**1. You may contract one of three shells by 14%, and want to raise another electron's energy as much as possible. Which shell do you choose?**

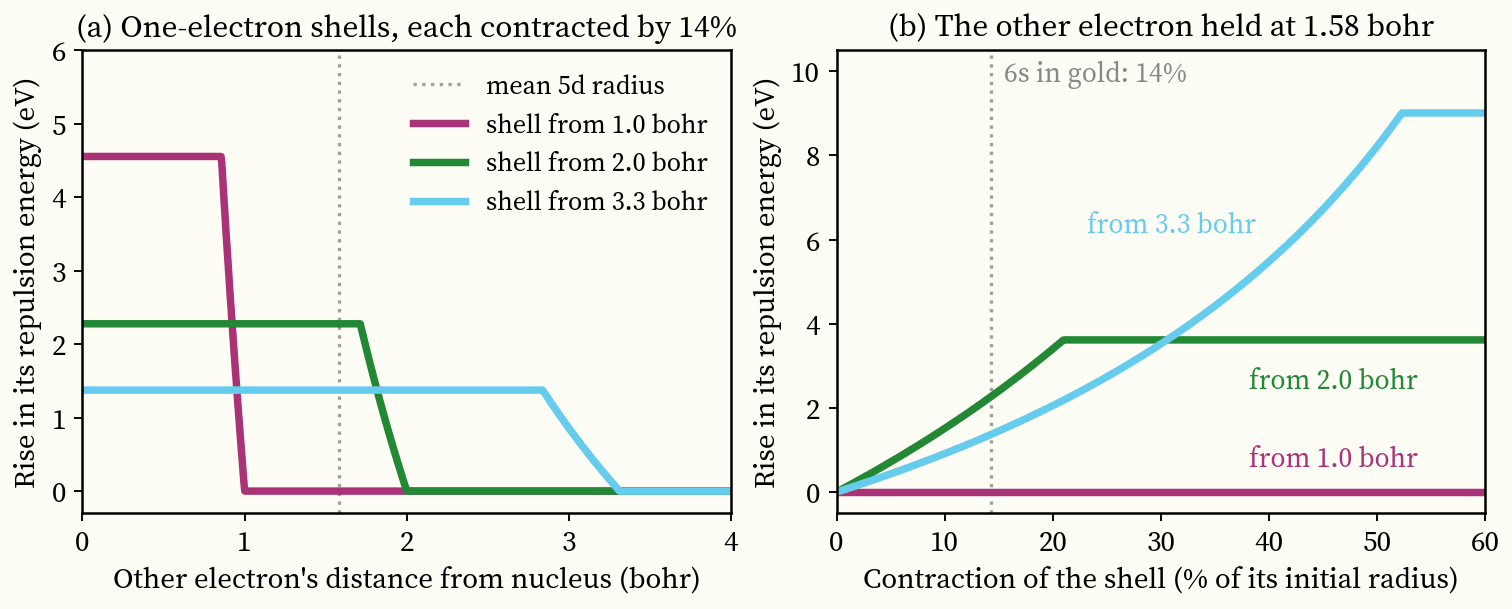

It depends on where the other electron sits. Each shell is a thin sphere carrying one electron's charge. In panel (a), follow whichever curve is highest, from left to right: magenta leads first, then green, then light blue. The two crossings on this upper edge mark where your choice should change. At the dotted line, the mean 5d radius of a gold atom calculated without relativity, the 2.0 bohr shell is best.

**2. Why does the shell with the highest plateau do nothing at the dotted line?**

Seen from outside, a spherical shell repels as if all its charge were at the centre, so shrinking it changes nothing. Seen from inside, its repulsion energy is 27.2 eV divided by the shell radius in bohr. The same percentage contraction therefore pays more for a smaller shell: the magenta plateau is twice the green one. Small shells give a large rise over a short range, large shells a smaller rise over a long one.

**3. With the other electron held at 1.58 bohr, when does the 3.3 bohr shell become the better choice than the 2.0 bohr shell?**

In panel (b), light blue overtakes green at a contraction of about 30%. The larger shell is then at $3.3\times0.70\approx2.3$ bohr, still well outside the electron. It wins because green has already stopped: its shell reached the electron at $1-1.58/2.0=21\%$, and any further contraction is wasted. The nearer shell gains faster at first; the farther one has more to gain in total.

**4. In gold, relativity contracts the 6s orbital by 14%. Can that alone explain how far the 5d level rises?**

In self-consistent calculations on the free atom, relativity raises the upper 5d level, 5d$_{5/2}$, by 1.7 eV. In a fixed potential it would lower this level by 1.3 eV, so the change in the potential must push it up by 3.0 eV. The light blue shell starts at the mean 6s radius, and gold has one 6s electron. Where its curve meets the dotted line in panel (b), the push is about 1.4 eV. That roughly cancels the lowering, but leaves almost all of the 1.7 eV rise unexplained.

The missing 1.6 eV of push is modest on this scale. Green gives about 2.3 eV at the same contraction, so $1.6/2.3\approx0.7$ of an electron moving inward like that shell would supply it. The outer 5p electrons are candidates, while the expanding 5d and 4f shells work the other way.

This is an estimate of scale, not a division of the 3.0 eV among orbitals. Real orbitals are spread out, so even a mostly interior shell can have some charge crossing the 5d region, which the flat magenta line leaves out.